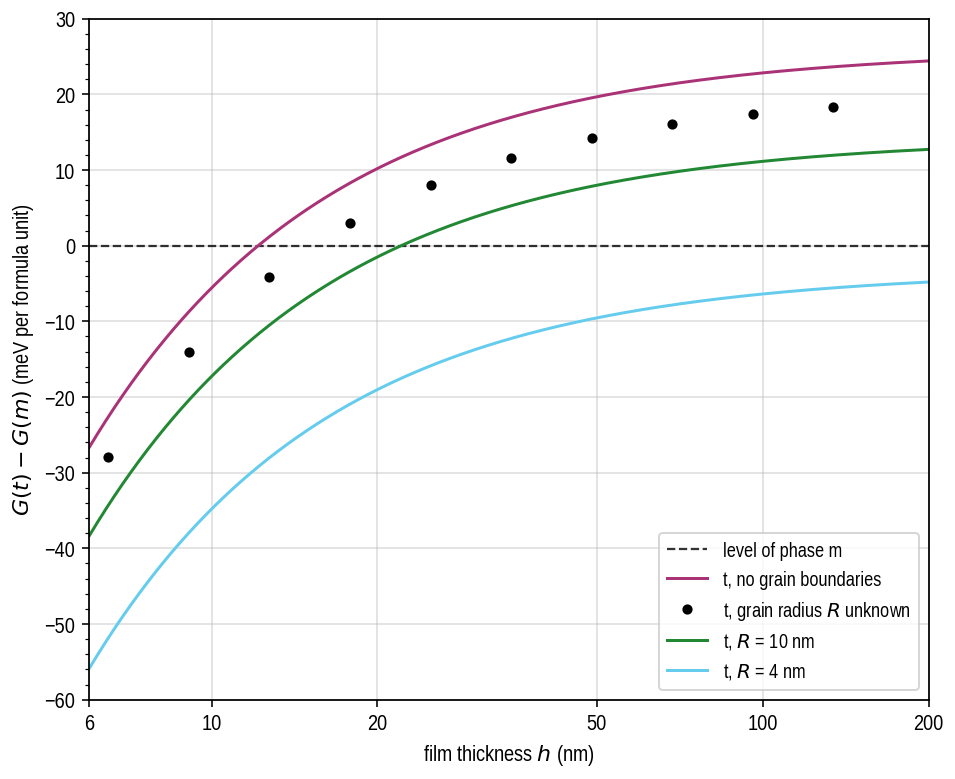

**Grain radius from a stability curve.** In a model oxide film with columnar grains, the free-energy difference $G(t)-G(m)$ between polymorphs t and m depends on the film thickness $h$ and the grain radius $R$. Phase t has the lower surface and boundary energies. The film's two faces contribute a term proportional to $1/h$, the column walls one proportional to $1/R$. At fixed $R$, grain boundaries therefore shift the whole curve down by a constant $\Delta \propto 1/R$.

The unknown radius follows from vertical distances below the magenta curve. At $h = 50$ nm the green curve gives $\Delta_{10} \approx 12$ meV per formula unit. With $\Delta$ read for the black points near the same thickness,

$$R = 10\ \text{nm}\times\frac{\Delta_{10}}{\Delta},$$

which places $R$ between 20 and 25 nm.

The shape tests the assumption of a single radius. Had the grains widened in proportion to $h$, the points would close in on the magenta curve towards the right; instead, their vertical distance from it is the same at both ends of the series. A thickness-independent change in the bulk term, from temperature or doping, would produce an identical shift, so the method requires both to match those of the reference curves.

Timing: the calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
